# The peak lateral field, with the gaps filled

**Conventions.** The transistor is n-channel. The coordinate $y$ runs from source to drain, and $V(y)$ is the potential relative to the source. $E=dV/dy$ is the magnitude of the lateral field, whose vector points towards the source. The point $y=0$ is where the carriers reach saturated velocity: there $V=V_{Dsat}$ and $E=E_{sat}$. The channel ends at $y=y_m$, a lightly doped $n^-$ region of length $L_n$ follows, and then comes the $n^+$ drain, an equipotential at $V_D$. The excess voltage is $U=V_D-V_{Dsat}>0$.

**Premises.**

- Current and lateral field fill a layer of depth $x_j$ uniformly, and no electric flux crosses the bottom of the layer.
- Electrons move at $v_{sat}$ wherever $E\ge E_{sat}$, and the electron current per width $J$ is the same at every $y$.
- The gate covers the channel and ends at $y_m$; no gate flux enters the $n^-$ region.
- The channel has a uniform density $N_A$ of ionised acceptors and no holes in the layer.

## Comment 1

> "The field decays into the channel with length $l$."

**Problem 1.** Which charge balance produces $l$, and what is its value in terms of the layer and the oxide?

**Solution.** The mobile charge per area has magnitude $Q_n=J/v_{sat}$. Both factors are constant beyond $y=0$, so $Q_n$ is constant too. The total charge per area in the layer is therefore the constant $-(qN_Ax_j+Q_n)$.

Apply Gauss's law to a slice of thickness $dy$ and unit width. The lateral field vector has component $-E$, so the two side faces contribute an outward flux $-\varepsilon_s x_j\,E'\,dy$. The oxide sends flux in through the top, which contributes $-C_{ox}(V_G'-V)\,dy$. Here $C_{ox}=\varepsilon_{ox}/t_{ox}$, and $V_G'$ is the gate voltage less a constant offset for flat band and surface potential. Hence

$$\varepsilon_s x_j E' = qN_Ax_j+Q_n-C_{ox}(V_G'-V).$$

The missing premise is the matching at $y=0$: there the gate still balances the whole layer charge, so $E'(0)=0$ and $qN_Ax_j+Q_n=C_{ox}(V_G'-V_{Dsat})$. Substitution removes both the doping and the gate voltage:

$$\frac{d^2V}{dy^2}=\frac{V-V_{Dsat}}{l^2},\qquad l=\sqrt{\frac{\varepsilon_s}{\varepsilon_{ox}}\,x_j t_{ox}} .$$

Take a model transistor with assumed relative permittivities 12 (semiconductor) and 4 (oxide), an assumed depth $x_j=$ 60 nm and an assumed oxide thickness $t_{ox}=$ 5 nm. Its decay length is $l=$ 30 nm.

## Comment 2

> "The channel part drops $l\sqrt{E_m^2-E_{sat}^2}$."

**Problem 2.** Let $E_m$ be the field at $y_m$. Why does a square root appear, when an exponential decay would give $l(E_m-E_{sat})$?

**Solution.** Multiply the equation of Problem 1 by $2\,dV/dy$. Both sides become total derivatives, and integration from $y=0$ gives

$$E^2-E_{sat}^2=\frac{(V-V_{Dsat})^2}{l^2}.$$

Since $E>0$, the potential rises with $y$ and $V-V_{Dsat}$ is the positive root. At $y_m$ this is

$$V(y_m)-V_{Dsat}=l\sqrt{E_m^2-E_{sat}^2}.$$

The profile behind it is

$$E=E_{sat}\cosh\frac{y}{l}=\frac{E_{sat}}{2}\left(e^{y/l}+e^{-y/l}\right),\qquad y_m=l\,\operatorname{arcosh}\frac{E_m}{E_{sat}}.$$

The growing exponential alone cannot satisfy $E'(0)=0$; the second one is needed. A single exponential, cut off where it reaches $E_{sat}$, has the smaller drop $l(E_m-E_{sat})$. The difference between the two drops tends to $l E_{sat}$ as $E_m/E_{sat}\to\infty$. "Decay with length $l$" thus names the growing term of the cosh, while the voltage balance needs the full cosh.

## Comment 3

> "The field stays flat over a compensated $n^-$ region."

**Problem 3.** What has to compensate what, and how sensitive is the plateau to the doping?

**Solution.** Let $N$ be the net donor density in the $n^-$ region. As long as $E\ge E_{sat}$ there, the mobile charge is still $Q_n=J/v_{sat}$. No flux enters from above, so Gauss's law reads

$$-\varepsilon_s x_j E'=qNx_j-Q_n .$$

The field is flat exactly when the donors balance the moving electrons:

$$N=N_0=\frac{J}{q\,v_{sat}\,x_j}.$$

"Compensated" therefore refers to donors against mobile electrons, and the condition depends on the current. The junction at $y_m$ carries no sheet charge, so $E$ is continuous and the plateau value is $E_m$. The plateau drops the voltage $E_mL_n$. Since the cosh rises up to $y_m$, $E_m$ is also the peak field of the device.

For a density $N=(1+\delta)N_0$ the field changes along the region by

$$E(y_m+L_n)-E(y_m)=-\frac{\delta\,Q_nL_n}{\varepsilon_s x_j}.$$

Excess donors make the field fall towards the drain. Too few make it rise, and the peak then moves to the $n^+$ edge.

With an assumed current of 4 A/cm, an assumed $v_{sat}=$ 10⁷ cm/s and an assumed $L_n=$ 60 nm, the model needs $N_0=$ 4.16 × 10¹⁷ cm$^{-3}$. An excess of 10 percent tilts the plateau by 3.76 × 10⁴ V/cm from end to end.

## Comment 4

> "The peak field follows from the voltage balance."

**Problem 4.** Does the balance have one solution, and which root survives the squaring?

**Solution.** Adding the two drops gives

$$U=V_D-V_{Dsat}=l\sqrt{E_m^2-E_{sat}^2}+E_mL_n .$$

The right side increases strictly and without bound for $E_m\ge E_{sat}$, starting from $E_{sat}L_n$. There is thus one solution if $U\ge E_{sat}L_n$, and none otherwise. This inequality is necessary for the saturation point to lie in the channel.

Isolate the root and square:

$$(l^2-L_n^2)E_m^2+2UL_nE_m-(U^2+l^2E_{sat}^2)=0 .$$

Define

$$s=l\sqrt{U^2+(l^2-L_n^2)E_{sat}^2}.$$

The condition $U\ge E_{sat}L_n$ makes the radicand at least $l^2E_{sat}^2$, so $s$ is real and positive. The candidates are $(U^2+l^2E_{sat}^2)/(UL_n\pm s)$.

Squaring has dropped the requirement $U-E_mL_n\ge0$. Test the minus sign against it:

- If $UL_n<s$, the candidate is negative.
- If $UL_n>s$, the requirement becomes $l^2E_{sat}^2L_n+Us\le0$, which is impossible.
- If $UL_n=s$, the minus sign gives no finite value.

The plus sign remains:

$$E_m=\frac{U^2+l^2E_{sat}^2}{UL_n+l\sqrt{U^2+(l^2-L_n^2)E_{sat}^2}} .$$

This form also covers $L_n=l$, where the quadratic term vanishes.

## Comment 5

> "For $E_m\gg E_{sat}$, $E_m=(V_D-V_{Dsat})/(l+L_n)$."

**Problem 5.** The condition contains the unknown $E_m$. Restate it in known quantities and bound the error.

**Solution.** Write $E_0=U/(l+L_n)$. Subtract the balance from $(l+L_n)E_m$ and rationalise:

$$(l+L_n)E_m-U=l\left(E_m-\sqrt{E_m^2-E_{sat}^2}\right)=\frac{l\,E_{sat}^2}{E_m+\sqrt{E_m^2-E_{sat}^2}} .$$

The right side is positive, so $E_m>E_0$. It is also at most $lE_{sat}^2/E_m$, which is less than $lE_{sat}^2/E_0$. Division by $l+L_n$ gives

$$E_0<E_m<E_0+\frac{l\,E_{sat}^2}{U}.$$

The short formula therefore lies below the solution of the balance. The excess relative to $E_0$ is less than $l(l+L_n)E_{sat}^2/U^2$, so $U\gg(l+L_n)E_{sat}$ suffices as the condition.

For small $E_{sat}$ the denominator in the rationalised expression tends to $2E_0$, and

$$E_m= E_0+\frac{l\,E_{sat}^2}{2U}+O(E_{sat}^4).$$

The leading correction does not contain $L_n$. It is quadratic in $E_{sat}$ because of the cosh. The single exponential of Problem 2 would give $E_m=(U+lE_{sat})/(l+L_n)$, with a correction linear in $E_{sat}$.

Let the model have $V_D=$ 3 V, an assumed $V_{Dsat}=$ 1 V and an assumed $E_{sat}=$ 4 × 10⁴ V/cm. With the $n^-$ region of Problem 3, $E_0=$ 2.222 × 10⁵ V/cm and $E_m=$ 2.234 × 10⁵ V/cm.

## Comment 6

> "The conventional transistor is the limit $L_n=0$."

**Problem 6.** Apply the result to an abrupt drain, where the channel meets the $n^+$ region directly. Compare it with the lightly doped drain at equal $V_D$ and at equal peak field. Keep $l$, $E_{sat}$, $V_{Dsat}$ and $J$ the same in both devices.

**Solution.** With $L_n=0$ the plateau and its voltage drop vanish, and the closed form reduces to

$$E_m=\sqrt{E_{sat}^2+\frac{U^2}{l^2}}\;\longrightarrow\;\frac{V_D-V_{Dsat}}{l}\qquad (U\gg lE_{sat}).$$

The peak stays finite although the doping step is abrupt: the gate-controlled channel still spreads the voltage over the length scale $l$.

For the model transistor:

| Quantity | Abrupt drain | Lightly doped drain |
|---|---|---|
| $E_m$ from the balance (V/cm) | 6.68 × 10⁵ | 2.23 × 10⁵ |
| $U/(l+L_n)$ (V/cm) | 6.67 × 10⁵ | 2.22 × 10⁵ |
| $E_m-U/(l+L_n)$ (V/cm) | 1200 | 1200 |
| $y_m$ (nm) | 105 | 72.2 |

The channel must be longer than $y_m$, since the saturation point has to lie inside it.

**Equal drain voltage.** In the limit $E_m\gg E_{sat}$ the abrupt drain has the higher peak by the factor $1+L_n/l=$ 3. The full balance gives 2.99.

**Equal peak field.** The channel drop $l\sqrt{E_m^2-E_{sat}^2}$ is then the same in both devices. Subtracting the two balances leaves

$$V_D^{\text{LDD}}-V_D^{\text{abrupt}}=E_mL_n ,$$

where LDD denotes the lightly doped drain. This step does not use $E_m\gg E_{sat}$. At the peak field of the abrupt model device, the $n^-$ region takes up an additional 4.01 V. The lightly doped drain thus reaches that same peak at $V_D=$ 7.01 V.

How do the two comparisons look when the drain voltage is varied? The plot shows $E_m$ from the full balance for both drains, with $l=$ 30 nm, $V_{Dsat}=$ 1 V and $E_{sat}=$ 4 × 10⁴ V/cm held fixed, and $L_n=$ 60 nm for the lightly doped drain. Along the vertical line at 3 V the abrupt drain has the higher peak, while along the horizontal line the lightly doped drain reaches the same peak only at a higher voltage.

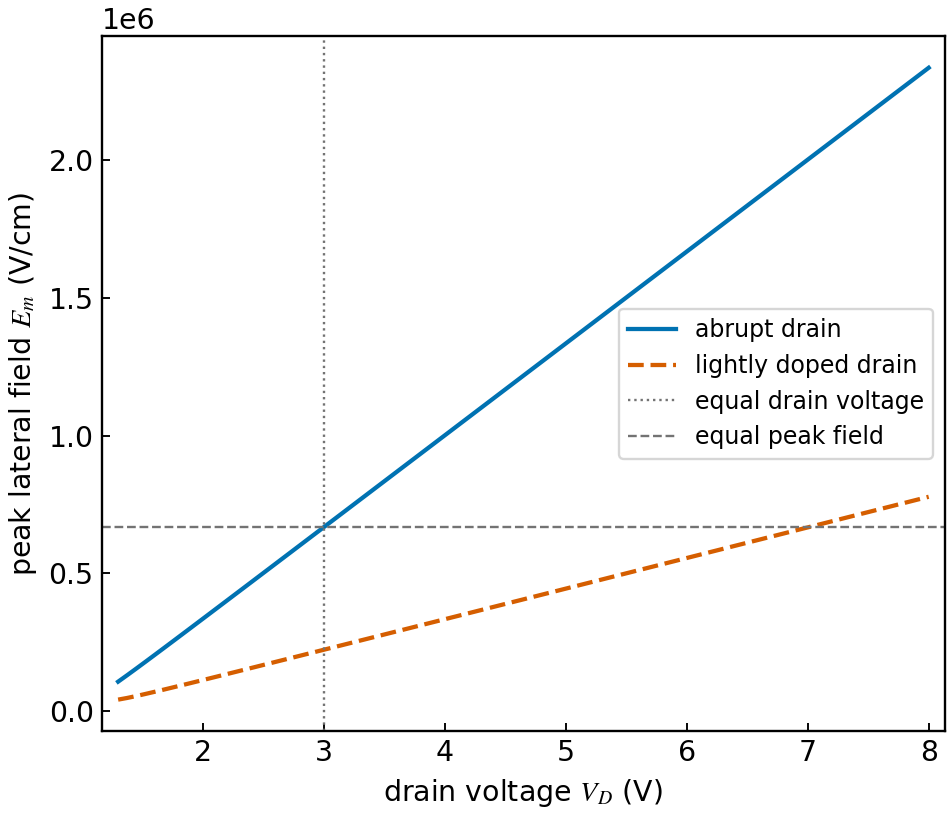

